# Free energy of the zero-dimensional cavity

## 1. Premises and definitions

**P1 (particles).** The particles are identical and classical, have mass $m$ and no internal degrees of freedom, and move in three dimensions. A solvent, if present, is a structureless background. Write $\beta=1/k_BT$ and $\Lambda=(2\pi\hbar^2\beta/m)^{1/2}$.

**P2 (hard core).** The particles interact through a pair potential $w(r)$ that is $+\infty$ for centre distances $r<\sigma$ and finite otherwise.

**P3 (cavity).** The external potential $V(\mathbf r)$ is bounded inside a region $C$ of volume $v_C>0$ and is $+\infty$ outside it. Thus $C$ is the region open to the particle *centres*. Any two points of $C$ are less than $\sigma$ apart. A region with this property is called a zero-dimensional cavity; its shape is otherwise arbitrary.

**P4 (reservoir).** The cavity is in equilibrium with a reservoir that fixes the temperature $T$ and the chemical potential $\mu$, hence the activity $z=e^{\beta\mu}/\Lambda^3$. Particles in the cavity do not interact with particles in the reservoir.

Integrals run over $C$. For a one-body density $\rho(\mathbf r)$ the mean occupancy is

$$\eta=\int\rho(\mathbf r)\,d^3r .$$

The intrinsic free energy $F$ is the grand potential $\Omega$ with the coupling to the reservoir and to the external potential removed:

$$F=\Omega+\int\rho(\mathbf r)\,[\mu-V(\mathbf r)]\,d^3r. \tag{1}$$

Its ideal part is the free energy functional of a grand-canonical ideal gas with the same density profile, and the remainder is the excess part:

$$\beta F_{\rm id}[\rho]=\int\rho\,[\ln(\rho\Lambda^3)-1]\,d^3r,\qquad F_{\rm ex}=F-F_{\rm id}. \tag{2}$$

The local excess chemical potential is defined by

$$\beta\mu=\ln[\rho(\mathbf r)\Lambda^3]+\beta V(\mathbf r)+\beta\mu_{\rm ex}(\mathbf r). \tag{3}$$

## 2. Partition function

The momentum integrals give a factor $\Lambda^{-3}$ per particle, which is absorbed in $z$. By P1 and P4,

$$\Xi=\sum_{N=0}^{\infty}\frac{z^N}{N!}\int\prod_{i=1}^N d^3r_i\,e^{-\beta V(\mathbf r_i)}\prod_{i<j}e^{-\beta w(|\mathbf r_i-\mathbf r_j|)} .$$

Take the terms in turn.

- $N=0$: the empty cavity contributes 1.
- $N=1$: there is no pair, and the term is $zv$ with the Boltzmann-weighted volume

$$v=\int e^{-\beta V(\mathbf r)}\,d^3r. \tag{4}$$

- $N\ge2$: by P3, $|\mathbf r_1-\mathbf r_2|<\sigma$ throughout the domain of integration. By P2 the factor $e^{-\beta w}$ of this pair is zero, so the term vanishes.

The series therefore stops after two terms:

$$\Xi=1+zv,\qquad \beta\Omega=-\ln(1+zv). \tag{5}$$

Since $V$ is bounded in $C$, $v$ is positive and finite. It reduces to the geometric volume $v_C$ when $V=0$ inside the cavity. Shape and potential enter $\Xi$ through this one number.

## 3. Occupancy and density profile

The probability $P_N$ of finding $N$ particles is the $N$-th term of $\Xi$ divided by $\Xi$. Hence $P_0=1/\Xi$, $P_1=zv/\Xi$, and

$$\eta=0\cdot P_0+1\cdot P_1=\frac{zv}{1+zv}. \tag{6}$$

As $zv$ runs from 0 to $\infty$, $\eta$ rises monotonically from 0 to 1. The relation can thus be inverted:

$$zv=\frac{\eta}{1-\eta},\qquad \Xi=\frac1{1-\eta},\qquad \beta\Omega=\ln(1-\eta). \tag{7}$$

A centre lies in $d^3r$ at $\mathbf r$ when the cavity is occupied and its one particle is there. The weight of these states is $z\,e^{-\beta V(\mathbf r)}d^3r$. Division by $\Xi$ gives

$$\rho(\mathbf r)=\frac{z\,e^{-\beta V(\mathbf r)}}{\Xi}=(1-\eta)\,z\,e^{-\beta V(\mathbf r)}=\eta\,\frac{e^{-\beta V(\mathbf r)}}{v}. \tag{8}$$

The profile has the Boltzmann shape of a single particle. The hard core multiplies it by the position-independent factor $1-\eta$.

## 4. Excess chemical potential

Multiply the second form of (8) by $\Lambda^3$, use $z\Lambda^3=e^{\beta\mu}$, and take the logarithm:

$$\beta[\mu-V(\mathbf r)]=\ln[\rho(\mathbf r)\Lambda^3]-\ln(1-\eta). \tag{9}$$

Comparison with (3) gives, at every point of the cavity,

$$\boxed{\beta\mu_{\rm ex}=-\ln(1-\eta)} \tag{10}$$

Equivalently $e^{-\beta\mu_{\rm ex}}=P_0$. This is the probability that a further particle placed at a point of $C$ meets no overlap, because such an insertion succeeds when the cavity is empty and fails when it is occupied.

## 5. Excess free energy

Equation (9) expresses $\mu-V$ through the density, and (7) does the same for $\Omega$. Insert both in (1):

$$\beta F=\ln(1-\eta)+\int\rho\,\big[\ln(\rho\Lambda^3)-\ln(1-\eta)\big]\,d^3r .$$

The factor $\ln(1-\eta)$ does not depend on $\mathbf r$, and $\rho$ integrates to $\eta$. Therefore

$$\beta F=\int\rho\ln(\rho\Lambda^3)\,d^3r+(1-\eta)\ln(1-\eta). \tag{11}$$

By (2), $\beta F_{\rm id}=\int\rho\ln(\rho\Lambda^3)\,d^3r-\eta$. On subtraction the integral cancels, and with it all dependence on $\Lambda$ and on the form of the profile:

$$\boxed{\beta F_{\rm ex}=\varphi_0(\eta)=\eta+(1-\eta)\ln(1-\eta)} \tag{12}$$

This holds under P1–P4 for $0<\eta<1$. The cavity shape and the potential inside it determine, through $v$, which occupancy a given reservoir produces. *At given occupancy* they have no effect on $F_{\rm ex}$. The size of the core and the form of $w$ beyond it do not appear either.

## 6. The result as a density functional

Call a profile admissible if it vanishes outside $C$, lies between two positive constants inside $C$, and has $\eta<1$.

**Every admissible profile is an equilibrium profile.** Given $\rho$ and $\mu$, define a potential in $C$ by solving (9) for $V$. This potential is bounded and satisfies $ze^{-\beta V}=\rho/(1-\eta)$. Integration gives $zv=\eta/(1-\eta)$, so $\Xi=1/(1-\eta)$, and the first form of (8) returns the given $\rho$. Equation (12) therefore defines the functional on all admissible profiles:

$$\beta F_{\rm ex}[\rho]=\varphi_0\!\left(\int\rho\,d^3r\right).$$

**First derivative.** Since $\delta\eta/\delta\rho(\mathbf r)=1$,

$$\frac{\delta\,\beta F_{\rm ex}}{\delta\rho(\mathbf r)}=\varphi_0'(\eta)=1-\ln(1-\eta)-1=-\ln(1-\eta),$$

in agreement with (10).

**Minimum principle.** Fix $V$ and $\mu$, and denote the equilibrium quantities (6) and (8) by $\eta_{\rm eq}$ and $\rho_{\rm eq}$. For an admissible trial profile put

$$\Omega[\rho]=F[\rho]+\int\rho\,(V-\mu)\,d^3r .$$

Use (11) for $F$, and (9) at equilibrium for $V-\mu$. Subtracting $\beta\Omega_{\rm eq}=\ln(1-\eta_{\rm eq})$ leaves

$$\beta\Omega[\rho]-\beta\Omega_{\rm eq}=\int\rho\ln\frac{\rho}{\rho_{\rm eq}}\,d^3r+(1-\eta)\ln\frac{1-\eta}{1-\eta_{\rm eq}} .$$

For positive $a$ and $b$, $a\ln(a/b)\ge a-b$, with equality if and only if $a=b$. Applied to both terms, this bounds the right side below by $(\eta-\eta_{\rm eq})+(\eta_{\rm eq}-\eta)=0$. Hence (8) is the unique minimiser.

**Second derivative.** The direct correlation function of two points in $C$ is

$$c(\mathbf r,\mathbf r')\equiv-\frac{\delta^2\beta F_{\rm ex}}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')}=-\varphi_0''(\eta)=-\frac1{1-\eta}.$$

The pair density $\rho^{(2)}$ vanishes because the cavity cannot hold two particles. The total correlation function, $h=\rho^{(2)}/[\rho(\mathbf r)\rho(\mathbf r')]-1$, is thus $-1$. These two functions satisfy the Ornstein–Zernike equation:

$$c(\mathbf r,\mathbf r')+\int c(\mathbf r,\mathbf r'')\,\rho(\mathbf r'')\,h(\mathbf r'',\mathbf r')\,d^3r''=-\frac1{1-\eta}+\frac{\eta}{1-\eta}=-1=h .$$

## 7. Properties of $\varphi_0$

**Series.** Integrate $\varphi_0'=\sum_{k\ge1}\eta^k/k$ from $\varphi_0(0)=0$:

$$\varphi_0(\eta)=\sum_{n=2}^{\infty}\frac{\eta^n}{n(n-1)}=\frac{\eta^2}{2}+\frac{\eta^3}{6}+\frac{\eta^4}{12}+\dots \tag{13}$$

All coefficients are positive, so $\varphi_0$ is positive, increasing and convex for $0<\eta<1$.

**Full cavity.** As $\eta\to1$, $(1-\eta)\ln(1-\eta)\to0$. Then $\mu_{\rm ex}$ diverges while $F_{\rm ex}$ tends to the finite value $k_BT$. This value cancels the term $-\eta k_BT$ in $F_{\rm id}$.

**Entropic origin.** For an ideal gas the $N$-th term of $\Xi$ is proportional to the $N$-th power of a constant divided by $N!$. At mean occupancy $\eta$ its number distribution is therefore the Poisson distribution $Q_N=e^{-\eta}\eta^N/N!$. With $P_0=1-\eta$ and $P_1=\eta$,

$$\sum_{N=0}^{1}P_N\ln\frac{P_N}{Q_N}=(1-\eta)\,[\ln(1-\eta)+\eta]+\eta^2=\varphi_0(\eta).$$

Thus $\varphi_0$ is the relative entropy of the cavity's number distribution with respect to that of an ideal gas of equal mean. Since $N^2=N$ in the cavity, the variance of $N$ is $\eta(1-\eta)$, against the Poisson value $\eta$.

## 8. Consequences for approximate functionals

An approximate hard-core functional is correct in the zero-dimensional cavity if it returns (12) for every admissible profile. Two simple forms fail this test.

**Local functionals.** Let $\beta F_{\rm ex}=\int\psi(\rho(\mathbf r))\,d^3r$ with a fixed function $\psi$. A uniform profile gives $v_C\,\psi(\eta/v_C)$. Shrink the cavity so that $v_C$ and $\eta$ are both multiplied by $\lambda$, with $0<\lambda<1$. P3 still holds, and the local expression is multiplied by $\lambda$. By (13), however,

$$\varphi_0(\lambda\eta)<\lambda^2\varphi_0(\eta)<\lambda\,\varphi_0(\eta).$$

No choice of $\psi$ reproduces (12) for all cavities.

**Second-virial functional.** With the Mayer function $f=e^{-\beta w}-1$, define

$$\beta F_{\rm ex}^{(2)}=-\frac12\iint\rho(\mathbf r)\,\rho(\mathbf r')\,f(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r' .$$

In the cavity $f=-1$ for all pairs of points, so $\beta F_{\rm ex}^{(2)}=\eta^2/2$. This is the first term of (13) and lies below $\varphi_0$. Its derivative gives $\beta\mu_{\rm ex}=\eta$. Writing $\eta_2$ for the occupancy it predicts, (3) becomes $\rho=z\,e^{-\beta V}e^{-\eta_2}$, and integration yields

$$\eta_2\,e^{\eta_2}=zv. \tag{14}$$

The left side increases with $\eta_2$ and equals $e$ at $\eta_2=1$. For $zv>e$ this functional therefore puts more than one particle, on average, into a cavity that holds at most one.

Over what range of activity can the second-virial functional be trusted? The plot compares its occupancy $\eta_2$ from (14) with the exact $\eta$ from (6) as functions of $zv$, the only combination through which the reservoir, the shape and the potential enter. The two agree for $zv\ll1$, where the cavity is mostly empty, but then $\eta$ saturates at 1, while $\eta_2$ crosses this bound at $zv=e$ and keeps rising.

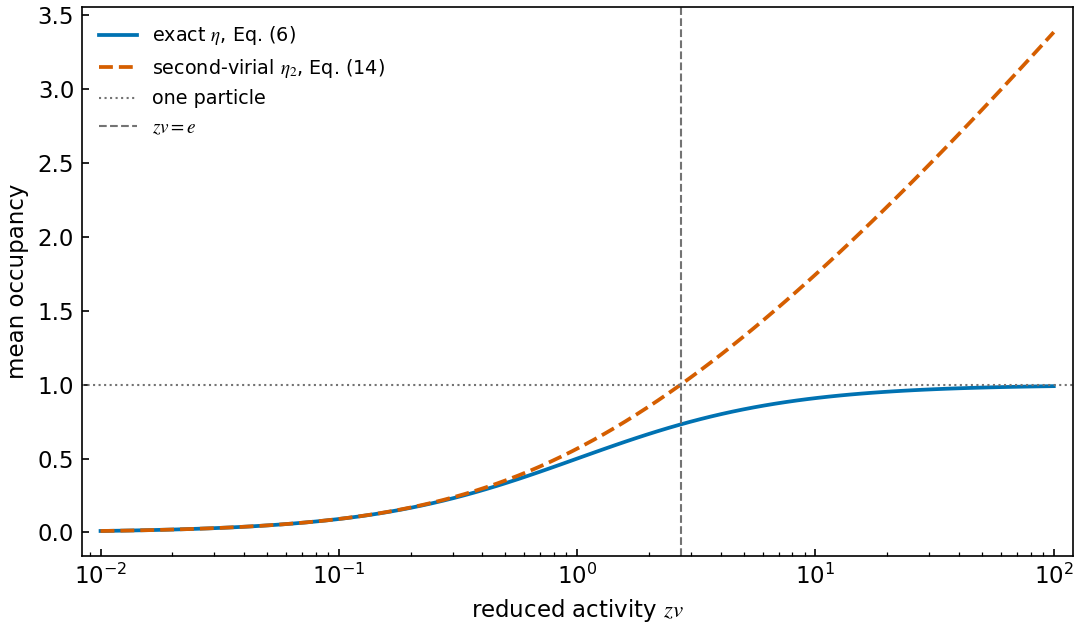

## 9. Illustration: one colloid in a tight optical trap

**Model.** A hard sphere of diameter $\sigma$ is held in an isotropic harmonic well of stiffness $\kappa$ and depth $\epsilon\,k_BT$, measured from the potential in the reservoir:

$$V(r)=-\epsilon\,k_BT+\tfrac12\kappa r^2,\qquad r\le R .$$

The cavity is taken to end where $V$ reaches zero. With the thermal width $s=(k_BT/\kappa)^{1/2}$, this is at $R=s\sqrt{2\epsilon}$. Everything beyond $R$ is replaced by the reservoir of P4. P3 requires $2R<\sigma$.

Substituting $t=r^2/2s^2$ in (4) and integrating by parts gives

$$v=4\sqrt2\,\pi s^3e^{\epsilon}\int_0^{\epsilon}t^{1/2}e^{-t}\,dt=(2\pi s^2)^{3/2}\left[e^{\epsilon}\operatorname{erf}\sqrt\epsilon-2\sqrt{\epsilon/\pi}\right].$$

**Parameters.** Take $T$ = 300 K. The assumed parameters of the model are $\sigma$ = 1000 nm, $\kappa$ = 10⁻⁶ N/m, $\epsilon$ = 12 and a reservoir activity $z$ = 5 × 10⁹ cm⁻³. The results below are those of this model.

**Geometry.** The thermal width is $s$ = 64.4 nm and the cavity radius is $R$ = 315 nm. The ratio $2R/\sigma$ = 0.631 is below 1, so P3 holds. The geometric volume is $v_C/\sigma^3$ = 0.131, and the weighted volume is $v/\sigma^3$ = 683.

**Thermodynamics.** The product $zv$ is 3.42. Equations (6), (10) and (12) give

- mean occupancy $\eta$ = 0.774, so the trap is empty with probability 0.226;
- excess chemical potential $\beta\mu_{\rm ex}$ = 1.485;
- excess free energy $\beta F_{\rm ex}$ = 0.437.

**Independence of the potential.** Compare the trap with a flat well of the same radius and depth $k_BT\ln(v/v_C)$, which is 8.56 $k_BT$. By (4) both wells have the same $v$, hence the same $\eta$. Subtracting $\mu\eta$ from (1) and (2) removes $\Lambda$:

$$\beta(F-\mu\eta)=-\ln\Xi-\beta\!\int\rho V\,d^3r,\qquad \beta(F_{\rm id}-\mu\eta)=\int\rho\,[\ln(\rho/z)-1]\,d^3r .$$

Evaluating these integrals with the profile (8), without use of (12), gives:

| Quantity | Harmonic trap | Flat well |
|---|---|---|
| $\beta\int\rho V\,d^3r$ | -8.123 | -6.620 |
| $\beta(F-\mu\eta)$ | 6.637 | 5.134 |
| $\beta(F_{\rm id}-\mu\eta)$ | 6.200 | 4.697 |
| $\beta F_{\rm ex}$, the difference of the two rows above | 0.437 | 0.437 |

The potential energy and the ideal free energy differ between the wells. The excess free energy is $\varphi_0(\eta)$ in both.

**Second-virial comparison.** At the same occupancy the second-virial functional gives $\eta^2/2$ = 0.299, which is 68 % of $\varphi_0$. At the same activity, since $zv>e$ here, (14) overfills the trap: it predicts $\eta_2$ = 1.117, against $\eta$ = 0.774 from (6).